EQUAL TRANSMITTANCE FROM BOTH SIDES OF AN ABSORBING STACK

STUDENT: A chromium film sits on fused silica, with air on the other side. The two faces reflect differently. Shouldn't the side that reflects less also transmit more?

LECTURER: No. The transmittances are equal, and we'll prove it in five problems.

Premises: the layers are flat, homogeneous, isotropic, nonmagnetic and linear. The outer media, 0 in front and s behind, are lossless, and the waves in both propagate. Fields vary as exp(−iωt), so an absorbing layer has index N = n + ik with k > 0. The z axis points from 0 to s.

The quantity σ = n₀ sin θ₀ = nₛ sin θₛ is the same in every layer. Let U be the tangential electric field and V the tangential magnetic field times the vacuum impedance Z₀, with its sign chosen so that V = ηU for a wave travelling along +z and V = −ηU for one travelling along −z. With N cos θ = √(N² − σ²), the admittance is η = N cos θ for s polarisation and η = N/cos θ for p polarisation.

PROBLEM 1. One layer

Find the matrix M that gives (U, V) at the front of a layer of thickness d from (U, V) at its back. Find its determinant.

Solution.

LECTURER: Let δ = 2πdN cos θ/λ, where λ is the vacuum wavelength. With wave amplitudes a and b at the front face,

  front: U = a + b,  V = η(a − b)
  back: U = a e^(iδ) + b e^(−iδ),  V = η(a e^(iδ) − b e^(−iδ))

Solving the back pair for a and b and inserting them in the front pair gives

  M = [ cos δ    −(i/η) sin δ ]
      [ −iη sin δ    cos δ ]

  det M = cos²δ − (−i)² sin²δ = cos²δ + sin²δ = 1

STUDENT: But δ is complex in chromium. Doesn't absorption spoil that?

LECTURER: The identity cos²δ + sin²δ = 1 holds for complex δ. So a unit determinant doesn't express energy conservation: an absorbing layer has it too.

PROBLEM 2. Light from the front

For a stack of layers 1 to m, find the transmittance T and reflectance R for light arriving from medium 0.

Solution.

LECTURER: U and V are continuous at each interface, so the stack has M = M₁M₂…Mₘ. The determinant of a product is the product of the determinants, so det M = 1 again. Call the entries m₁₁, m₁₂, m₂₁, m₂₂. For unit incident amplitude,

  1 + r = (m₁₁ + ηₛm₁₂) t
  η₀(1 − r) = (m₂₁ + ηₛm₂₂) t

Multiply the first line by η₀ and add the second:

  t = 2η₀/D,  D = η₀m₁₁ + η₀ηₛm₁₂ + m₂₁ + ηₛm₂₂

Subtracting instead gives

  r = (η₀m₁₁ + η₀ηₛm₁₂ − m₂₁ − ηₛm₂₂)/D

The mean power flux along z is Re(UV*)/(2Z₀). In medium 0 the product UV* is η₀(1 + r)(1 − r*) = η₀(1 − |r|² + r − r*).

STUDENT: What becomes of r − r*?

LECTURER: It is imaginary, and η₀ is real, so it drops out of the real part. This is where a lossless incident medium enters: the flux splits into an incident part η₀ and a reflected part η₀|r|². Hence

  R = |r|²,  T = (ηₛ/η₀)|t|² = 4η₀ηₛ/|D|²

PROBLEM 3. Light from the back

Send light of the same polarisation from medium s along the reversed path, with the same angles θₛ and θ₀. Find T′ and R′.

Solution.

STUDENT: The light now meets the layers in the opposite order. Don't we need a new matrix?

LECTURER: No. M links the total fields at the two faces, whichever way the light arrives. What changes is the outer waves:

  back: U = 1 + r′,  V = −ηₛ(1 − r′)
  front: U = t′,  V = −η₀t′

Write Δ = det M and keep it visible. Inverting M gives

  1 + r′ = (m₂₂ + η₀m₁₂) t′/Δ
  ηₛ(1 − r′) = (m₂₁ + η₀m₁₁) t′/Δ

Multiply the first line by ηₛ and add the second. The same D appears:

  t′ = 2ηₛΔ/D

Subtracting gives

  r′ = (ηₛm₂₂ + η₀ηₛm₁₂ − m₂₁ − η₀m₁₁)/D

The transmitted flux now lies in medium 0, so

  T′ = (η₀/ηₛ)|t′|² = |Δ|² · 4η₀ηₛ/|D|² = |Δ|² T

Since Δ = 1, T′ = T.

STUDENT: Then t and t′ are equal as well?

LECTURER: Their ratio is t′/t = ηₛ/η₀. The amplitudes differ when the admittances differ. The flux factors compensate for that, and the power fractions agree.

PROBLEM 4. What may differ

Find R − R′ and the difference of the absorptances A = 1 − R − T and A′ = 1 − R′ − T′. When must R and R′ agree?

Solution.

LECTURER: Put

  f = η₀m₁₁ − ηₛm₂₂,  g = η₀ηₛm₁₂ − m₂₁

Then r = (g + f)/D and r′ = (g − f)/D. The squares |f|² and |g|² cancel in the difference:

  R − R′ = 4 Re(f g*)/|D|²

Since T = T′, the absorptances obey A′ − A = R − R′.

STUDENT: So does a transparent stack also have two reflectances?

LECTURER: Check the entries. With real N² in a layer, cos δ is real and the off-diagonal entries are imaginary. Matrix products keep that pattern. Then f is real, g is imaginary, Re(f g*) = 0 and R = R′. Absorption removes this constraint on the entries.

For a single film the two combinations are

  f = (η₀ − ηₛ) cos δ
  g = i(η − η₀ηₛ/η) sin δ

STUDENT: So a single absorbing film with equal admittances on both sides has f = 0?

LECTURER: Yes, and then R = R′. A difference for a single film needs both absorption and unequal outer admittances.

PROBLEM 5. Chromium on a fused silica photomask

Light of vacuum wavelength 193 nm and s polarisation meets a 60 nm chromium film on fused silica. The angle in air is 30°. Model the chromium by the assumed index 0.8 + 1.7i, the silica by the assumed index 1.6 and the air by the assumed index 1. The silica fills the half-space behind the film, so the rear face of the plate is outside the model. Compare the two directions.

Solution.

LECTURER: First fix the reversed path. Snell's law gives sin θₛ = n₀ sin θ₀/nₛ, so light from the silica must arrive at θₛ = 18.2°. For s polarisation,

  η₀ = 0.866
  ηₛ = 1.52
  η = 0.773 + 1.76i
  δ = 2πdη/λ = 1.51 + 3.44i

Insert these in the single-layer matrix, then use the formulas for T, R and R′:

  From air:
    transmittance T = 0.00166
    reflectance R = 0.538
    absorptance A = 0.460

  From silica:
    transmittance T′ = 0.00166
    reflectance R′ = 0.439
    absorptance A′ = 0.560

STUDENT: The silica side does reflect less. Where does the extra light go?

LECTURER: Into heat in the film. The reflectance falls by R − R′ = 0.0997, and the absorptance rises by exactly that amount, because T′ = T. Lower reflection admits more power to the film without sending more out of the far side.

The film thickness d now varies from 0 to 60 nm, while the wavelength stays at 193 nm, the angle in air at 30° and the indices at their assumed values. One transmittance curve serves both directions at every thickness. The two reflectances coincide at d = 0 and separate once there is chromium, with R above R′ and A below A′ by the same amount.

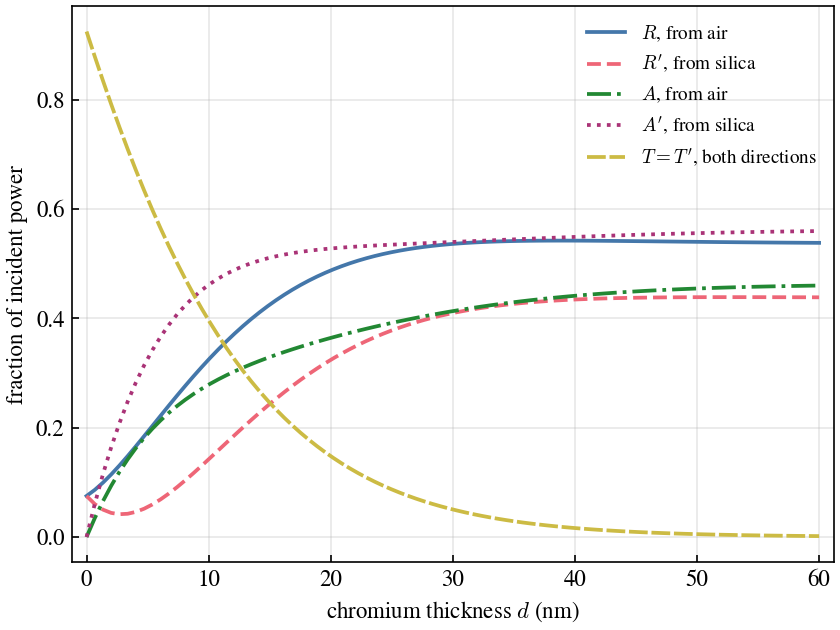

STUDENT: Suppose I set 30° on the silica side too. That seems the fair comparison.

LECTURER: It is a different path. The conserved quantity becomes σ = nₛ sin 30° = 0.800, and the ray leaves into air at 53.1°. The same model then gives a transmittance of 9.22 × 10⁻⁴, which is lower than T. Equality belongs to a path and its reverse, so the angles in air and silica must form the same Snell pair.

STUDENT: Then my first argument failed because I treated everything that isn't reflected as transmitted?

LECTURER: Yes. In an absorbing film the remainder 1 − R is shared between T and A, and that share can depend on the side of entry. The unit determinant fixes T′ = T for the reversed path, while R and A may change by equal and opposite amounts.